\section{Limits and scaling of a sloppy exponential fit}

\subsection{Model and dimensionless groups}

Outside a Cu(100) surface, let the model density be a sum of $P$ exponentials with equal, fixed amplitudes, $\rho(z)=\rho_0\sum_i e^{-b_i z}$. The reference density has the same form. With $b_i=b_0e^{\theta_i}$ and $t=b_0z$, the cost over $0<z<Z$ is
\begin{equation}
C=\frac12\int_0^{T} r(t)^2\,\frac{dt}{t},\qquad r=\frac{\rho-\rho_{\rm ref}}{\rho_0},\qquad T=b_0Z .
\end{equation}
At the minimum $r=0$, so the Hessian in the $\theta_i$ is $H=J^{T}J$, with columns $J_i=-te^{\theta_i}\exp(-te^{\theta_i})$ and inner product $\int_0^T dt/t$. Set $\theta_i=\epsilon x_i$ with fixed, distinct $x_i$. Both $\rho_0$ and $b_0$ drop out: for given $P$ and $x_i$, the eigenvalues $\lambda_1\ge\dots\ge\lambda_P$ depend on $\epsilon$ and $T$ alone.

\subsection{Small spread}

Taylor expansion about $\theta=0$ gives $J=AV$, where $V_{mi}=(\epsilon x_i)^m$, $m=0,1,\dots$, is a Vandermonde matrix with infinitely many rows. Let $G_n$ be the Gram determinant of the first $n$ columns of $A$, and
\begin{equation}
S_n=\sum_{|I|=n}\ \prod_{i<j\in I}(x_i-x_j)^2,\qquad S_0=G_0=1 .
\end{equation}
By the Cauchy--Binet theorem, the sum of the principal $n\times n$ minors of $H$ is $\epsilon^{n(n-1)}G_nS_n[1+O(\epsilon)]$. The exponents have strictly increasing differences $2(n-1)$, so the Newton polygon of the characteristic polynomial gives, at fixed $T$,
\begin{equation}
\lambda_n=\epsilon^{2(n-1)}g_n(T)\frac{S_n}{S_{n-1}}\,[1+O(\epsilon)],\qquad g_n=\frac{G_n}{G_{n-1}} .
\end{equation}
Hence $\ln(\lambda_n/\lambda_{n+1})=2\ln(1/\epsilon)+O(1)$: the logarithmic spacing is even to leading order in $\ln(1/\epsilon)$, with offsets set by the prefactors.

\subsection{Short and long windows}

Column $m$ of $A$ is $-te^{-t}/m!$ times a polynomial with leading term $(-t)^m$. Therefore
\begin{equation}
g_n(T)=\frac{1}{(n-1)!^2}\min_{p}\int_0^T p(t)^2\,t\,e^{-2t}\,dt ,
\end{equation}
over monic $p$ of degree $n-1$. To first order, the minimum changes by the change of the integral at the unperturbed minimiser.

For small $T$, put $t=Ts$. The minimiser is the monic Jacobi polynomial for weight $s$ on $[0,1]$, in which the mean of $s$ is $2n^2/(4n^2-1)$. Expanding $e^{-2Ts}$ gives
\begin{equation}
g_n=\frac{n!^2\,T^{2n}}{2n\,(2n-1)!^2}\left[1-\frac{4n^2}{4n^2-1}T+O(T^2)\right].
\end{equation}
For large $T$ the minimiser is a Laguerre polynomial, and the missing tail gives
\begin{equation}
g_n=\frac{n}{4^n}-\frac{T^{2n-1}e^{-2T}}{2\,(n-1)!^2}\,[1+O(1/T)] .
\end{equation}
The leading terms cross at
\begin{equation}
T_n=\frac12\left[\frac{\sqrt2\,(2n-1)!}{(n-1)!}\right]^{1/n}.
\end{equation}

\subsection{Small and large spread for three exponentials}

For $T\to\infty$, $H_{ij}=\frac14\,\mathrm{sech}^2[(\theta_i-\theta_j)/2]$. Take $x=(-1,0,1)$, $u=\frac14\mathrm{sech}^2(\epsilon/2)$ and $w=\frac14\mathrm{sech}^2\epsilon$. Splitting $H$ by reflection symmetry yields
\begin{equation}
\lambda_2=\tfrac14\tanh^2\epsilon,\qquad
\lambda_{1,3}=\tfrac14+\tfrac w2\pm\sqrt{\tfrac{w^2}{4}+2u^2} .
\end{equation}
For small $\epsilon$, $\lambda_1+\lambda_3=\frac34-\frac14\epsilon^2+O(\epsilon^4)$ and $\lambda_1\lambda_3=\frac{3}{128}\epsilon^4[1-\frac56\epsilon^2+O(\epsilon^4)]$, so that
\begin{equation}
\lambda_1\simeq\tfrac34\left(1-\tfrac13\epsilon^2\right),\quad
\lambda_2\simeq\tfrac14\epsilon^2\left(1-\tfrac23\epsilon^2\right),\quad
\lambda_3\simeq\tfrac1{32}\epsilon^4\left(1-\tfrac12\epsilon^2\right).
\end{equation}
For large $\epsilon$ the columns decouple:
\begin{equation}
\lambda_{1,3}=\tfrac14\pm\sqrt2\,e^{-\epsilon}+O(e^{-2\epsilon}),\qquad
\lambda_2=\tfrac14-e^{-2\epsilon}+O(e^{-4\epsilon}).
\end{equation}
The small-$\epsilon$ laws reach the common limit $\frac14$ at $\epsilon=1$ for $\lambda_2$ and at $\epsilon=8^{1/4}=$ 1.68 for $\lambda_3$. The two limits of $\lambda_1$ are unequal constants and do not cross.

How do the three eigenvalues pass from the small-spread hierarchy to the common limit $\frac14$ as $\epsilon$ grows? The figure shows the closed forms for $T\to\infty$ and $x=(-1,0,1)$, together with the leading small-$\epsilon$ laws for $\lambda_2$ and $\lambda_3$. Both eigenvalues bend below their power laws before these reach $\frac14$ and then approach the limit from below, while $\lambda_1$ comes down to it from above.

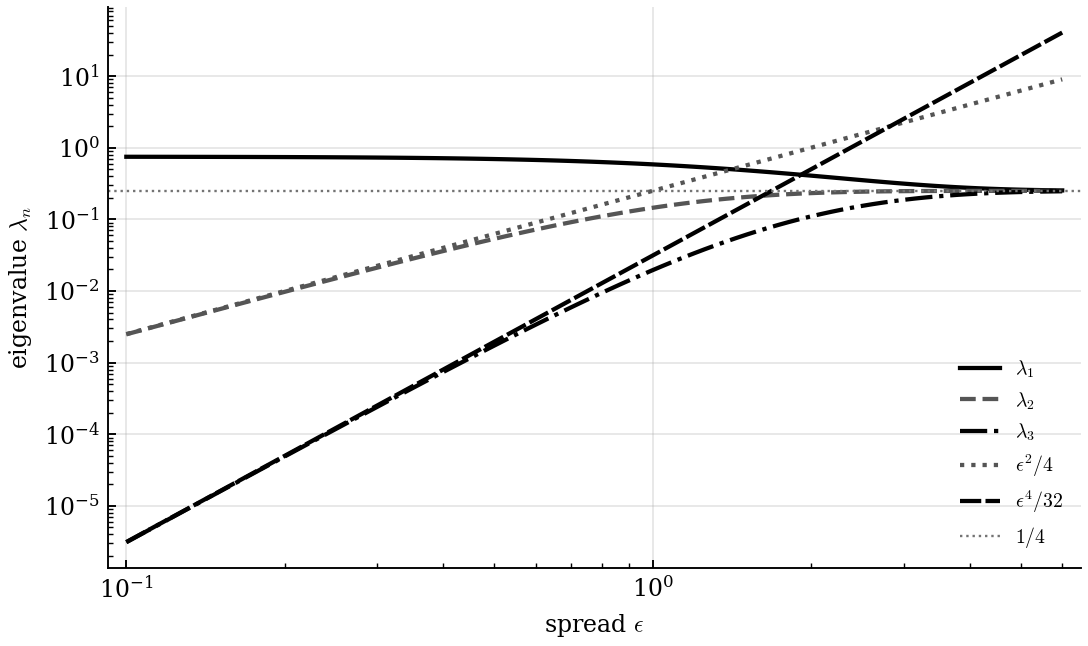

\subsection{Numbers for Cu(100)}

The central rate is that of an independent electron at the Fermi level, with zero momentum parallel to the surface, in a constant vacuum potential one work function $W$ higher:
\begin{equation}
b_0=\frac{2\sqrt{2m_eW}}{\hbar} .
\end{equation}
The compiled value $W=$ 4.73 eV (Patra 2017) gives $1/b_0=$ 0.449 \AA. The table uses an assumed spread $\epsilon=$ 0.1. Its eigenvalues are for $T\to\infty$, and the crossover lengths $Z_n=T_n/b_0$ are for $\epsilon\to0$.

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $-\log_{10}\lambda_n$, leading law & $-\log_{10}\lambda_n$, closed form & $Z_n$ (\AA)\\
\hline
1 & 0.125 & 0.126 & 0.317\\
2 & 2.602 & 2.605 & 0.654\\
3 & 5.505 & 5.507 & 0.986\\
\hline
\end{tabular}
\end{center}

In this model each softer mode needs a longer stretch of the density tail before its eigenvalue saturates.